\section*{Conventions}

I describe a periodic crystal by a cell with right-handed edges $\mathbf a_1,\mathbf a_2,\mathbf a_3$ and volume $V$, and I write a position $\mathbf r$ as the column $\mathbf x$ of its fractional coordinates. The reciprocal basis obeys $\mathbf a_i\cdot\mathbf a_j^*=\delta_{ij}$, without a factor $2\pi$. A column of integers $\mathbf h=(h,k,l)$ stands for the scattering vector $\mathbf H=h\mathbf a_1^*+k\mathbf a_2^*+l\mathbf a_3^*$, so that $\mathbf H\cdot\mathbf r=\mathbf h\cdot\mathbf x$. A bar over an index is a minus sign. With the spacing $d=1/|\mathbf H|$, Bragg's law for elastic scattering of wavelength $\lambda$ through the angle $2\theta$ reads $\lambda=2d\sin\theta$.

I work in the kinematic theory: the wave is scattered once, and the amplitudes of the atoms add. The structure factor of the cell is
\begin{equation}
F(\mathbf h)=\sum_{j\in\mathrm{cell}} f_j\,e^{2\pi i\,\mathbf h\cdot\mathbf x_j}.
\label{eq:F}
\end{equation}
Here $f_j$ is the amplitude of atom $j$ for X-rays, electrons or neutrons, thermal factor included. It may be complex and may depend on $\mathbf H$.

I call $\Lambda$ the lattice of translations that carry the crystal into itself. In fractional coordinates it contains all integer triples. I put two vectors of $\Lambda$ in the same class when they differ by an integer triple, and I pick one vector from each class: $\mathbf t_0=\mathbf 0,\mathbf t_1,\dots,\mathbf t_{N-1}$. These are the centring vectors, and $N$ is the number of lattice points per cell.

\section*{Problem 1. Separating the lattice from the motif}

Show that $F$ is the product of a sum over $1/N$ of the atoms and a sum over the centring vectors.

\paragraph{Solution.}
If an atom sits at $\mathbf x_j$, an identical atom in identical surroundings sits at each $\mathbf x_j+\mathbf t_s$. A translation rotates nothing, so these atoms share one $f_j$ even when the thermal motion is anisotropic. The $N$ positions are distinct modulo integer triples because the $\mathbf t_s$ belong to different classes. The atoms of the cell therefore fall into sets of $N$. I choose one atom from each set and call the chosen atoms the motif.

Bringing a position $\mathbf x_j+\mathbf t_s$ back into the cell subtracts an integer triple, which for integer $\mathbf h$ changes its phase by a multiple of $2\pi$. I can thus write \eqref{eq:F} as a double sum over $j$ and $s$, and the exponential splits:
\begin{equation}
F(\mathbf h)=F_0(\mathbf h)\,S(\mathbf h),\qquad
F_0=\sum_{j\in\mathrm{motif}}f_j\,e^{2\pi i\,\mathbf h\cdot\mathbf x_j},\qquad
S=\sum_{s=0}^{N-1}e^{2\pi i\,\mathbf h\cdot\mathbf t_s}.
\label{eq:factor}
\end{equation}
The atomic amplitudes and positions are all in $F_0$, while $S$ is fixed by the lattice and the choice of cell.

\section*{Problem 2. The two values of the centring sum}

Find the values that $S$ can take for integer $\mathbf h$, whatever the centring.

\paragraph{Solution.}
I fix one centring vector $\mathbf t_q$ and add it to all the $\mathbf t_s$. Each sum lies in $\Lambda$, and two sums are in the same class if and only if the original vectors were. The addition therefore permutes the classes. Since each term of $S$ depends on the class and not on its representative,
\begin{equation}
e^{2\pi i\,\mathbf h\cdot\mathbf t_q}\,S=\sum_{s=0}^{N-1}e^{2\pi i\,\mathbf h\cdot(\mathbf t_s+\mathbf t_q)}=S .
\end{equation}
If $\mathbf h\cdot\mathbf t_q$ is not an integer for some $q$, the prefactor differs from 1 and $S$ must vanish. Otherwise each of the $N$ terms equals 1. Hence
\begin{equation}
S(\mathbf h)=
\begin{cases}
N & \text{if } \mathbf h\cdot\mathbf t_s \text{ is an integer for every } s,\\
0 & \text{otherwise.}
\end{cases}
\label{eq:S}
\end{equation}
I call a reflection allowed in the first case and absent in the second. An allowed reflection has $F=NF_0$. Its $F_0$ does not depend on which atoms I chose for the motif, because another choice multiplies terms by $e^{2\pi i\,\mathbf h\cdot\mathbf t_s}=1$. The argument uses no value of $f_j$, so the absences are the same for the three radiations. The condition in \eqref{eq:S} is necessary for $F\neq0$ but not sufficient, since $F_0$ can vanish too.

\section*{Problem 3. The conditions for C, I, F and R}

Turn \eqref{eq:S} into conditions on the indices for base, body, face and rhombohedral centring.

\paragraph{Solution.}
For C the nonzero centring vector is $(\tfrac12,\tfrac12,0)$, and for I it is $(\tfrac12,\tfrac12,\tfrac12)$. With $e^{i\pi}=-1$ I get
\begin{equation}
S_{\mathrm C}=1+(-1)^{h+k},\qquad S_{\mathrm I}=1+(-1)^{h+k+l}.
\end{equation}
So C needs $h+k$ even, I needs $h+k+l$ even, and the sum is then 2.

For F the nonzero vectors are $(0,\tfrac12,\tfrac12)$, $(\tfrac12,0,\tfrac12)$ and $(\tfrac12,\tfrac12,0)$. Because $(-1)^{h+k}(-1)^{k+l}=(-1)^{h+l}$, the sum factorises:
\begin{equation}
\begin{aligned}
S_{\mathrm F}&=1+(-1)^{k+l}+(-1)^{h+l}+(-1)^{h+k}\\
&=\bigl[1+(-1)^{h+k}\bigr]\bigl[1+(-1)^{k+l}\bigr].
\end{aligned}
\end{equation}
It equals 4 when $h$ and $l$ both have the parity of $k$. So F needs unmixed parity: three even indices or three odd ones.

For R I use hexagonal axes: $\mathbf a_1$ and $\mathbf a_2$ have length $a$ and enclose the angle $2\pi/3$, and $\mathbf a_3$ has length $c$ and is perpendicular to both. The obverse setting is defined by
\begin{equation}
\mathbf t_1=(\tfrac23,\tfrac13,\tfrac13),\qquad \mathbf t_2=(\tfrac13,\tfrac23,\tfrac23).
\label{eq:tR}
\end{equation}
With $m=-h+k+l$ I have $\mathbf h\cdot\mathbf t_1=h+m/3$ and $\mathbf h\cdot\mathbf t_2=h+2m/3$. The integer $h$ drops out of the exponentials, and $e^{4\pi im/3}=e^{-2\pi im/3}$, so
\begin{equation}
S_{\mathrm{obv}}=1+2\cos\frac{2\pi(-h+k+l)}{3}.
\end{equation}
The cosine is 1 when $m$ is a multiple of 3 and $-\tfrac12$ otherwise. The sum is therefore 3 for
\begin{equation}
-h+k+l=3n,\qquad n \text{ an integer},
\label{eq:obv}
\end{equation}
and zero for all other indices.

The reverse setting has the vectors $(\tfrac13,\tfrac23,\tfrac13)$ and $(\tfrac23,\tfrac13,\tfrac23)$. With $m'=h-k+l$ their products with $\mathbf h$ are $k+m'/3$ and $k+2m'/3$, and the same steps give
\begin{equation}
h-k+l=3n.
\label{eq:rev}
\end{equation}

\section*{Problem 4. The lattice of allowed reflections}

Show that the allowed reflections form the reciprocal lattice of $\Lambda$, find what fraction of the integer triples they make up, and identify the reciprocals of F and I.

\paragraph{Solution.}
I write a right-handed primitive basis of $\Lambda$, in fractional coordinates, as the columns of a matrix $P$. A primitive cell holds one lattice point, so its volume is $V_p=V/N$ and $\det P=1/N$. By \eqref{eq:S}, a reflection is allowed if and only if $\mathbf h\cdot\mathbf t$ is an integer for every $\mathbf t$ in $\Lambda$, which is the definition of the reciprocal lattice of $\Lambda$. It suffices to impose this on the three basis vectors:
\begin{equation}
\mathbf h_p=P^{\mathsf T}\mathbf h \ \text{ is an integer triple},\qquad
\mathbf h=Q\,\mathbf h_p,\qquad Q=(P^{\mathsf T})^{-1}.
\label{eq:PQ}
\end{equation}
The entries of $\mathbf h_p$ are the indices of the same scattering vector in the primitive cell, so an absent reflection is one whose primitive indices are not all integers. The columns of $Q$ generate the allowed reflections. Since $\det Q=N$, there is one allowed reflection for every $N$ integer triples.

For F and I, I take
\begin{equation}
P_{\mathrm F}=\frac12\begin{pmatrix}0&1&1\\1&0&1\\1&1&0\end{pmatrix},\qquad
P_{\mathrm I}=\frac12\begin{pmatrix}-1&1&1\\1&-1&1\\1&1&-1\end{pmatrix}.
\end{equation}
Their columns are lattice vectors and their determinants are $\tfrac14$ and $\tfrac12$, so both bases are primitive. Both matrices are symmetric, and their product is half the unit matrix. Therefore
\begin{equation}
Q_{\mathrm F}=2P_{\mathrm I},\qquad Q_{\mathrm I}=2P_{\mathrm F}.
\end{equation}
The reciprocal of an F lattice is an I lattice, and the reciprocal of an I lattice is an F lattice, in each case on the cell with edges $2\mathbf a_1^*,2\mathbf a_2^*,2\mathbf a_3^*$. For a cubic cell of edge $a$ the reciprocal cube has the edge $2/a$.

I can read the same result from the parities. For F, the triples with three even indices are the corners of the doubled cells, and those with three odd indices are their body centres. For I, an even sum means three even indices, which give the corners, or one even and two odd indices, which give the face centres.

\section*{Problem 5. Integrated intensity and the choice of cell}

An allowed reflection has $|F|^2=N^2|F_0|^2$. Show that its integrated intensity is nevertheless the same in the centred and in the primitive description.

\paragraph{Solution.}
I take a uniformly illuminated, non-absorbing block of $M_1\times M_2\times M_3$ cells, of volume $V_x=M_1M_2M_3V$, and I let the indices be continuous variables $\eta_1,\eta_2,\eta_3$. Summing three geometric series over the cells gives the squared amplitude
\begin{equation}
|A|^2=|F(\boldsymbol\eta)|^2\prod_{i=1}^{3}D_{M_i}(\eta_i),\qquad
D_M(\eta)=\Bigl|\sum_{\mu=0}^{M-1}e^{2\pi i\mu\eta}\Bigr|^2=\frac{\sin^2\pi M\eta}{\sin^2\pi\eta}.
\end{equation}
When I integrate $D_M$ over one period, the cross terms of the squared sum vanish and the $M$ diagonal terms give $M$. Outside any fixed neighbourhood of the integers, $D_M$ has a bound independent of $M$. In the limit of large $M$ the weight of $D_M/M$ thus collects at the integers, and I may take $|F|^2$ out of the integral at $\boldsymbol\eta=\mathbf h$.

I define the integrated intensity $J$ as the integral of $|A|^2$ over the reciprocal cell centred on $\mathbf h$. The volume element is $d^3H=d^3\eta/V$, so for a large block and an allowed reflection
\begin{equation}
J=\frac{M_1M_2M_3}{V}\,|F|^2=V_x\,\frac{|F|^2}{V^2}=V_x\,\frac{|F_0|^2}{V_p^2}.
\label{eq:J}
\end{equation}
The last step uses $F=NF_0$ and $V=NV_p$. The motif is the content of one primitive cell, so $F_0$ is the primitive structure factor, and the last expression is what I would have obtained by starting from that cell.

\section*{Problem 6. The rhombohedral cell behind the hexagonal axes}

For the obverse setting, find the primitive indices, the edge $a_R$ and angle $\alpha_R$ of the primitive cell, and the spacing $d$.

\paragraph{Solution.}
I choose the basis $\mathbf t_1$, $\mathbf t_1-(1,0,0)$ and $\mathbf t_1-(1,1,0)$, which gives
\begin{equation}
P_{\mathrm R}=\frac13\begin{pmatrix}2&-1&-1\\1&1&-2\\1&1&1\end{pmatrix},\qquad
Q_{\mathrm R}=\begin{pmatrix}1&-1&0\\0&1&-1\\1&1&1\end{pmatrix}.
\end{equation}
The determinant of $P_{\mathrm R}$ is $\tfrac13$, so this basis is primitive. By \eqref{eq:PQ} the rhombohedral indices are
\begin{equation}
h_R=\frac{2h+k+l}{3},\qquad k_R=\frac{-h+k+l}{3},\qquad l_R=\frac{-h-2k+l}{3}.
\label{eq:hR}
\end{equation}
Since $h_R=k_R+h$ and $l_R=k_R-k$, all three are integers if and only if $k_R$ is. This is \eqref{eq:obv} again, and it identifies $n$ with $k_R$.

The hexagonal metric, with entries $\mathbf a_i\cdot\mathbf a_j$, is
\begin{equation}
G=\begin{pmatrix}a^2&-a^2/2&0\\-a^2/2&a^2&0\\0&0&c^2\end{pmatrix},\qquad
V=\sqrt{\det G}=\frac{\sqrt3}{2}a^2c .
\label{eq:G}
\end{equation}
The primitive metric $P_{\mathrm R}^{\mathsf T}GP_{\mathrm R}$ has three diagonal entries $a^2/3+c^2/9$ and six off-diagonal entries $c^2/9-a^2/6$. The primitive cell is therefore a rhombohedron with
\begin{equation}
a_R=\sqrt{\frac{a^2}{3}+\frac{c^2}{9}},\qquad
\cos\alpha_R=\frac{2c^2-3a^2}{2c^2+6a^2}.
\label{eq:aR}
\end{equation}
The reciprocal metric is $G^{-1}$, and $|\mathbf H|^2=\mathbf h^{\mathsf T}G^{-1}\mathbf h$ becomes
\begin{equation}
\frac1{d^2}=\frac{4p}{3a^2}+\frac{l^2}{c^2},\qquad p=h^2+hk+k^2 .
\label{eq:d}
\end{equation}

\section*{Problem 7. The allowed lines of Bi$_2$Te$_3$}

Rhombohedral Bi$_2$Te$_3$ has, in hexagonal axes, $a=4.386$~\AA\ and $c=30.497$~\AA\ (compiled values listed by Luo 2012, temperature not stated). Find its primitive cell and all allowed powder lines below $2\theta=30^\circ$ for X-rays of wavelength $1.54$~\AA.

\paragraph{Solution.}
I adopt the obverse setting. Equations \eqref{eq:G} and \eqref{eq:aR} give $V=508.1$~\AA$^3$, $V_p=V/3=169.4$~\AA$^3$, $a_R=10.48$~\AA\ and $\alpha_R=24.17^\circ$.

To list the lines I write \eqref{eq:obv} as $l\equiv h-k \pmod 3$ and go through the rows of fixed $(h,k)$ in order of $p$. The identity $p=(h-k)^2+3hk$ shows that $p$ is 0 or 1 modulo 3, so $p=2$ does not occur.

For $p=0$ the row is $00l$, and $l$ must be a multiple of 3. Each line collects the two points $\pm l$.

For $p=1$ there are six rows. The pairs $(1,0)$, $(0,-1)$ and $(-1,1)$ need $l\equiv1$, and the three opposite pairs need $l\equiv2$. A value of $|l|$ that is not a multiple of 3 thus gives six allowed points, three with positive and three with negative $l$. A multiple of 3 gives none.

From \eqref{eq:hR}, \eqref{eq:d} and Bragg's law I obtain the following lines, each labelled by one of its points.

\begin{center}
\begin{tabular}{ccccc}
\hline
$hkl$ & $h_Rk_Rl_R$ & points & $d$ (\AA) & $2\theta$ (degrees)\\
\hline
$0\,0\,3$ & $1\,1\,1$ & 2 & 10.17 & 8.69\\
$0\,0\,6$ & $2\,2\,2$ & 2 & 5.083 & 17.43\\
$1\,0\,1$ & $1\,0\,0$ & 6 & 3.769 & 23.58\\
$0\,1\,2$ & $1\,1\,0$ & 6 & 3.686 & 24.12\\
$1\,0\,4$ & $2\,1\,1$ & 6 & 3.400 & 26.18\\
$0\,0\,9$ & $3\,3\,3$ & 2 & 3.389 & 26.27\\
$0\,1\,5$ & $2\,2\,1$ & 6 & 3.224 & 27.63\\
\hline
\end{tabular}
\end{center}

The angle grows with $p$ and with $|l|$. The next allowed line with $p=0$ is $0\,0\,12$ at $35.27^\circ$, the next with $p=1$ is $1\,0\,7$ at $31.20^\circ$, and the lowest with $p\ge3$ is $1\,1\,0$ at $41.11^\circ$. All three lie beyond the limit, so the list is complete. A primitive hexagonal lattice with the same $a$ and $c$ would also allow, among others, $0\,0\,1$ at $2.89^\circ$ and $1\,0\,0$ at $23.39^\circ$. The centring removes both.

\section*{Problem 8. Allowed reflections of a model motif}

Place five point scatterers on the $c$ axis: Te at $z=0$, Bi at $z=\pm u$ and Te at $z=\pm v$. Take the assumed model coordinates $u=0.4$ and $v=0.21$, and assumed angle-independent amplitudes equal to the atomic numbers, $f_{\mathrm{Bi}}=83$ and $f_{\mathrm{Te}}=52$. Find $F$ for the seven lines, and compare with the case of equal amplitudes and equally spaced heights.

\paragraph{Solution.}
The centring vectors \eqref{eq:tR} turn the motif into 15 atoms per cell, 6 of Bi and 9 of Te. The terms at $\pm z$ combine into cosines, so for an allowed reflection \eqref{eq:factor} gives
\begin{equation}
F=3\bigl[f_{\mathrm{Te}}+2f_{\mathrm{Bi}}\cos2\pi lu+2f_{\mathrm{Te}}\cos2\pi lv\bigr].
\end{equation}
The values, which belong to the model, are:

\begin{center}
\begin{tabular}{cccccccc}
\hline
$hkl$ & $0\,0\,3$ & $0\,0\,6$ & $1\,0\,1$ & $0\,1\,2$ & $1\,0\,4$ & $0\,0\,9$ & $0\,1\,5$\\
$F$ & $96.3$ & $-266.5$ & $-169.3$ & $36.5$ & $-79.7$ & $-6.5$ & $950.7$\\
\hline
\end{tabular}
\end{center}

The largest $|F|$ is that of $0\,1\,5$, followed by $0\,0\,6$. By \eqref{eq:J} their integrated intensities per reciprocal lattice point are in the ratio $12.7$. The point $1\,0\,5$ has the same $F_0$ and the same $d$ as $0\,1\,5$, but $-h+k+l=4$ makes its $F$ zero.

With one common amplitude $f$, and with $u=\tfrac25$ and $v=\tfrac15$, the five heights are equally spaced and
\begin{equation}
F_0=f\sum_{j=-2}^{2}e^{2\pi i\,lj/5}.
\end{equation}
The argument of Problem 2 makes this $5f$ when $l$ is a multiple of 5 and zero otherwise. In this case $(0,0,\tfrac15)$ has become a lattice translation and $N=15$. Of the seven lines, $0\,1\,5$ survives and the other six vanish. In the model those six therefore owe their intensity to the unequal amplitudes and the unequal spacing.

The model motif, with $u=0.4$ and $v=0.21$, is compared in the figure with five equally spaced scatterers of the same mean amplitude, $f=64.4$. I plot $3F_0$ for both as if $l$ were continuous, and I mark the model's $F$ for the seven lines. The line $0\,1\,5$ sits on a principal maximum that the two curves share, while the other six fall where the equally spaced curve crosses zero, so their $F$ is just the gap between the curves.

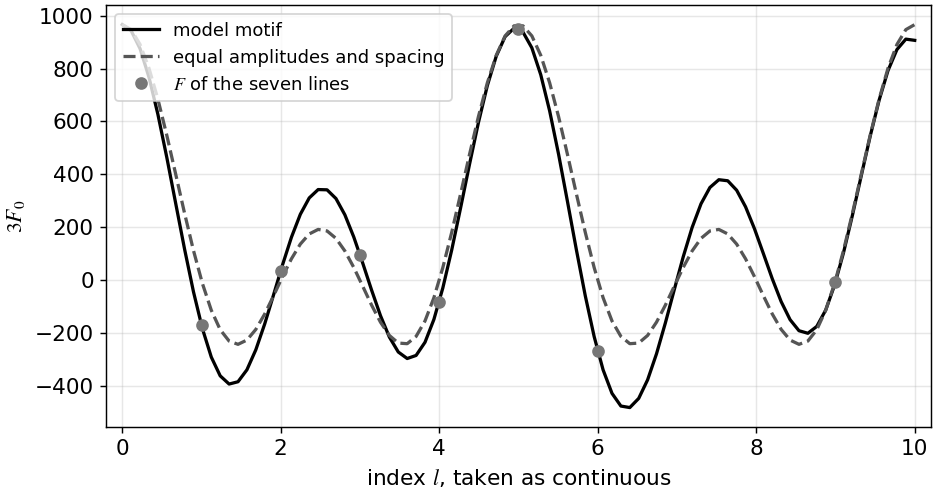

\section*{Problem 9. Obverse and reverse domains in Bi$_2$Te$_3$}

A Bi$_2$Te$_3$ sample consists of obverse domains and of twin domains turned by half a revolution about $c$, with all reflections indexed on the obverse axes. Which reflections separate the two? Find the twin volume fraction $w$ from the made-up readings $J(0\,1\,5)=860$ and $J(0\,\bar1\,5)=240$, given in a common arbitrary unit. Take the domains to be large, to obey \eqref{eq:J} and to add in intensity.

\paragraph{Solution.}
The half turn sends $(x,y,z)$ to $(-x,-y,z)$. Modulo integer triples it carries the vectors \eqref{eq:tR} into $(\tfrac13,\tfrac23,\tfrac13)$ and $(\tfrac23,\tfrac13,\tfrac23)$, so the twin obeys the reverse condition \eqref{eq:rev}. Turning the crystal and the scattering vector together leaves the amplitude unchanged, and hence
\begin{equation}
F_{\mathrm{twin}}(h,k,l)=F(-h,-k,l).
\label{eq:twin}
\end{equation}
Modulo 3, the obverse domains need $l\equiv h-k$ and the twin needs $l\equiv-(h-k)$. Both hold if and only if $l$ and $h-k$ are multiples of 3. Of the nine pairs of residues of $h-k$ and $l$, one is shared, two belong to the obverse domains alone, two to the twin alone, and four to neither. The allowed $00l$ reflections are shared, whereas each allowed point with $p=1$ belongs to a single orientation.

The point $0\,1\,5$ has $-h+k+l=6$ and $h-k+l=4$, so it comes from the obverse domains. For $0\,\bar1\,5$ the two numbers are exchanged, so it comes from the twin. Both lie at $2\theta=27.63^\circ$, and \eqref{eq:twin} gives $F_{\mathrm{twin}}(0,-1,5)=F(0,1,5)$. The structure factor and the cell volume thus cancel in the ratio formed from \eqref{eq:J}, which leaves the ratio of the domain volumes:
\begin{equation}
\frac{J(0\,\bar1\,5)}{J(0\,1\,5)}=\frac{w}{1-w},\qquad
w=\frac{J(0\,\bar1\,5)}{J(0\,1\,5)+J(0\,\bar1\,5)}=0.218.
\end{equation}
This fraction follows from the two readings and the centring conditions, and it is independent of the motif assumed in Problem 8.